\section*{Chern number of moir\'e bands from a rhombic mesh}

\subsection*{Model and conventions}

Take one valley and one spin of a continuum model of twisted bilayer graphene with a sublattice mass. In plane waves, layer $l$ has the blocks $\hbar v\,\boldsymbol\sigma_l\cdot(\mathbf k+\mathbf g-\mathbf K_l)$, where $\boldsymbol\sigma_l$ is a rotated pair of Pauli matrices. Tunnelling and mass do not depend on $\mathbf k$. The derivative of $H$ along any unit vector therefore has norm $\hbar v$.

Let $P(\mathbf k)$ project smoothly onto $N$ neighbouring bands. At each $\mathbf k$ all other energies lie at least $\Delta>0$ above or below the energy interval of this group. The matrix $u_{\mathbf k}$ holds an orthonormal frame of the group as its columns. With the full plane-wave lattice, $H(\mathbf k+\mathbf G)=V_{\mathbf G}H(\mathbf k)V_{\mathbf G}^\dagger$, and we set $u_{\mathbf k+\mathbf G}=V_{\mathbf G}u_{\mathbf k}$ on links that cross the zone boundary. Here $V_{\mathbf G}$ shifts the plane-wave index.

The reciprocal vectors $\mathbf b_1,\mathbf b_2$ have equal length $b$ and enclose $60^\circ$ or $120^\circ$. An $M\times M$ mesh has edge vectors $\mathbf e_\mu=\mathbf b_\mu/M$ of length $\delta k=b/M$. Define
\begin{equation}
U_\mu(\mathbf k)=\frac{\det\langle u_{\mathbf k}|u_{\mathbf k+\mathbf e_\mu}\rangle}{|\det\langle u_{\mathbf k}|u_{\mathbf k+\mathbf e_\mu}\rangle|},
\end{equation}
\begin{equation}
F(\mathbf k)=\arg\!\left[U_1(\mathbf k)\,U_2(\mathbf k+\mathbf e_1)\,U_1^*(\mathbf k+\mathbf e_2)\,U_2^*(\mathbf k)\right]\in(-\pi,\pi].
\end{equation}
The signs follow from $A_\mu=-i\,\mathrm{Tr}\langle u|\partial_\mu u\rangle$, $\Omega=\partial_1A_2-\partial_2A_1$ and $C=\frac1{2\pi}\int\Omega\,d^2k$.

The claim has two parts. If no link determinant vanishes, $\frac1{2\pi}\sum F$ is a gauge-invariant integer. For $N\le2$ it equals $C$ if
\begin{equation}
\xi\equiv\frac{\hbar v\,\delta k}{\Delta}<\frac13 .
\end{equation}

\textbf{Predict:} how fast can $P$ turn when the gap is $\Delta$?

Put $Q=1-P$ and $X=Q(\partial P)P$. Differentiating $[H,P]=0$ gives $HX-XH=-Q(\partial H)P$. Shift the energy zero so that the group lies in $[-r,r]$ and the other bands have $|E|\ge r+\Delta$. Then $\|HX-XH\|\ge(r+\Delta)\|X\|-r\|X\|=\Delta\|X\|$. Since $\partial P=X+X^\dagger$ is block off-diagonal,
\begin{equation}
\|\partial P\|=\|X\|\le\kappa,\qquad \kappa=\frac{\hbar v}{\Delta}.
\end{equation}

\subsection*{Route 1: count integers plaquette by plaquette}

Write $U_\mu=e^{ia_\mu}$ with $a_\mu\in(-\pi,\pi]$. The principal branch adds an integer $n(\mathbf k)$:
\begin{equation}
F(\mathbf k)=a_1(\mathbf k)+a_2(\mathbf k+\mathbf e_1)-a_1(\mathbf k+\mathbf e_2)-a_2(\mathbf k)+2\pi n(\mathbf k).
\end{equation}

\textbf{Predict:} what is left after summing over the closed mesh?

Each link borders two plaquettes and enters them with opposite signs. Hence $\sum F=2\pi\sum n$. A frame change $u_{\mathbf k}\to u_{\mathbf k}g_{\mathbf k}$ multiplies $U_\mu(\mathbf k)$ by $e^{i\chi(\mathbf k+\mathbf e_\mu)-i\chi(\mathbf k)}$ with $\chi=\arg\det g$. These factors cancel around a plaquette, so each $F$ is gauge invariant.

Next bound $F$. Number the corners 1 to 4 in the order of the product. On the range of $P_1$, the product of the four link determinants is the determinant of $P_1P_2P_3P_4P_1$. With $Q_j=1-P_j$,
\begin{equation}
P_1-P_1P_2P_3P_4P_1=P_1Q_2P_1+P_1P_2Q_3P_1+P_1P_2P_3Q_4P_1 .
\end{equation}
Let $d$ be the largest $\|P_i-P_j\|$ among the corners. Because $Q_j^2=Q_j$ and $\|P_iQ_j\|\le d$, each term on the right is at most $d^2$. The eigenvalues of $P_1P_2P_3P_4P_1$ on that range then lie within $3d^2$ of 1. The long diagonal of the rhombus is $\sqrt3\,\delta k$, so $d\le\sqrt3\,\xi$ and $3d^2\le9\xi^2$. For $\xi<1/3$ no link determinant vanishes, and
\begin{equation}
|F|\le N\arcsin(9\xi^2)<\pi\qquad(N\le2).
\end{equation}

Now compare $F$ with the Berry flux $\Phi$ through the same plaquette. For a straight segment from $\mathbf p$ to $\mathbf q$ inside it, let
\begin{equation}
\delta(\mathbf p,\mathbf q)=\arg\det\langle u_{\mathbf p}|u_{\mathbf q}\rangle-\int_{\mathbf p}^{\mathbf q}\mathbf A\cdot d\mathbf l ,
\end{equation}
with the branch that starts from 0 at zero length and continues without jumps. By Stokes' theorem, $F$ equals $\Phi$ plus the signed sum of the four edge terms $\delta$, up to a multiple of $2\pi$.

\textbf{Predict:} how can that multiple be fixed?

Shrink the plaquette towards one corner. The smaller plaquettes lie inside the original one and obey the same bound, so $F$ changes continuously. The multiple of $2\pi$ is constant and vanishes at zero size. Therefore
\begin{equation}
F(\mathbf k)=\Phi(\mathbf k)+\delta_1(\mathbf k)+\delta_2(\mathbf k+\mathbf e_1)-\delta_1(\mathbf k+\mathbf e_2)-\delta_2(\mathbf k),
\end{equation}
where $\delta_\mu(\mathbf k)=\delta(\mathbf k,\mathbf k+\mathbf e_\mu)$. What has to stay between $-\pi$ and $\pi$ is this whole right-hand side, flux plus edge terms. In the sum over the mesh the edge terms cancel in pairs, and $\sum F=\sum\Phi=2\pi C$.

\subsection*{Route 2: follow a phase around a circle}

Multiply the links along row $j$ to form $W_j=\prod_iU_1(i,j)$. This closed product is gauge invariant, as is the closed product in each $F$.

\textbf{Predict:} which links survive when the plaquette products of one strip are multiplied?

The links along $\mathbf b_2$ cancel:
\begin{equation}
\exp\Big(i\sum_iF_{ij}\Big)=W_jW_{j+1}^* .
\end{equation}
A rotation by $-\sum_iF_{ij}$ thus carries $W_j$ to $W_{j+1}$ on the unit circle. After $M$ strips the point is back at $W_0$. The total rotation $-\sum F$ is a multiple of $2\pi$, on any mesh with nonzero link determinants.

To identify the integer, let the top of a strip rise continuously to height $h$, measured along $\mathbf b_2$. Choose frames with $\partial_hu=(\partial_hP)u$, so that $\langle u|\partial_hu\rangle=0$. An overlap matrix $S=\langle u_a|u_b\rangle$ across one edge has singular values of at least $\sqrt{1-\xi^2}$, because $\|P_a-P_b\|\le\xi$. Its phase moves at the rate
\begin{equation}
\partial_h\arg\det S=\mathrm{Im}\,\mathrm{Tr}(S^{-1}\partial_hS).
\end{equation}
The vector $\partial_hu_b$ lies in the range of $Q_b$, so $\|\langle u_a|\partial_hu_b\rangle\|\le\kappa\xi$. The top edge has two moving ends, each of the two side edges has one, and the bottom edge has none. Adding these four contributions and integrating up to $h=\delta k$ gives
\begin{equation}
|F|\le\frac{4N\xi^2}{\sqrt{1-\xi^2}} .
\end{equation}
At $\xi=1/3$ and $N=2$ the right side is 0.943, which is below $\pi$. For smaller $\xi$ it is smaller still, since the numerator falls and the denominator grows. The continuously followed phase is thus the principal one. Hence the row product $W(k_2)$, taken at continuous $k_2$, winds $-\frac1{2\pi}\sum F$ times as $k_2$ crosses the zone.

Route 2 allows a larger $\xi$ than Route 1 for the same upper bound on $|F|$, as the plot of $\xi$ against that bound shows for $N=2$. At the right edge, where the bound reaches $\pi$, Route 1 levels off at $\xi=1/3$, while Route 2 reaches $\xi=0.568$.

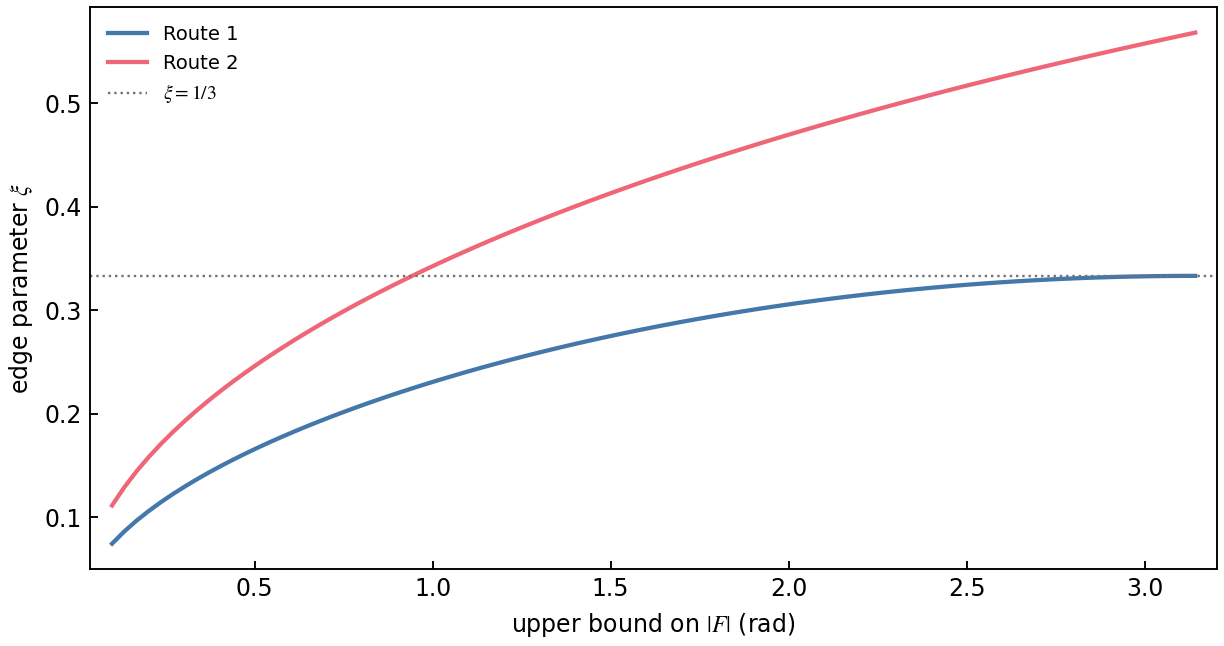

\textbf{Predict:} how can the discrete row become a continuous one without a change of winding?

Replace a fraction $s$ of every link by parallel transport:
\begin{equation}
W_s(k_2)=\prod_i\exp\Big(i\int_{\mathbf k_i}^{\mathbf k_i+s\mathbf e_1}\mathbf A\cdot d\mathbf l\Big)\,
\frac{\det\langle u_{\mathbf k_i+s\mathbf e_1}|u_{\mathbf k_i+\mathbf e_1}\rangle}{|\det\langle u_{\mathbf k_i+s\mathbf e_1}|u_{\mathbf k_i+\mathbf e_1}\rangle|}.
\end{equation}
No determinant vanishes for $\xi<1$, so the winding is the same for all $s$ from 0 to 1. At $s=1$ this is the continuum Wilson loop. By Stokes' theorem its phase changes by minus the Berry flux of the strip it crosses, and its winding is $-C$. Again $\sum F=2\pi C$.

\subsection*{Use the criterion}

Assume $\hbar v=0.6$ eV nm, a direct gap of 10 meV and a moir\'e period $L=13$ nm. With $b=4\pi/(\sqrt3L)$, the criterion $\delta k<\Delta/(3\hbar v)$ allows steps below 0.00556 nm$^{-1}$. The smallest $M$ that meets it is 101. Halving $\Delta$ halves the permitted step.

\textbf{Predict:} does a mesh that misses the criterion have to give a wrong integer?

Test a two-band model in the reduced coordinates $x=\mathbf k\cdot\mathbf a_1$, $y=\mathbf k\cdot\mathbf a_2$ of a rhombic cell, with $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$:
\begin{equation}
H=\sin x\,\sigma_x+\sin y\,\sigma_y+(1+\cos x+\cos y)\,\sigma_z .
\end{equation}
Its energies are $\pm\sqrt{1+2(1+\cos x)(1+\cos y)}$, so the smallest gap is 2. Since $\|\partial_xH\|=\|\partial_yH\|=1$, the edge parameter of Route 2 is $\xi=\pi/M$. For the lower band
\begin{equation}
C=-\frac1{4\pi}\int_{-\pi}^{\pi}\!\!\int_{-\pi}^{\pi}\frac{\cos x+\cos y+\cos x\cos y}{[1+2(1+\cos x)(1+\cos y)]^{3/2}}\,dx\,dy=1 .
\end{equation}
Mesh points at $x=2\pi(i+0.3)/M$, $y=2\pi(j+0.3)/M$ give:
\begin{center}
\begin{tabular}{ccc}
$M$ & $\xi$ & $\frac1{2\pi}\sum F$\\
2 & 1.57 & 0\\
4 & 0.785 & 1\\
10 & 0.314 & 1
\end{tabular}
\end{center}
The first mesh returns an integer that differs from $C$. The second misses the criterion and still returns $C$. The criterion is therefore sufficient but not necessary.

\subsection*{What each route assumes}

For integrality, both routes use nonzero link determinants and equal links on opposite zone edges. For equality with $C$, both add the boundary rule with $V_{\mathbf G}$, a smooth projector, a direct gap $\Delta$ around the group and the velocity bound $\hbar v$.

\begin{itemize}
\item Route 1 bounds the distance between all corners of a plaquette, including the diagonal, and so uses the shape of the rhombus. For general $N$ it requires $9\xi^2<1$ and $N\arcsin(9\xi^2)<\pi$.
\item Route 2 bounds $\partial P$ along the two edge directions and does not use the angle between them. For general $N$ it requires $\xi<1$ and $4N\xi^2/\sqrt{1-\xi^2}<\pi$.
\end{itemize}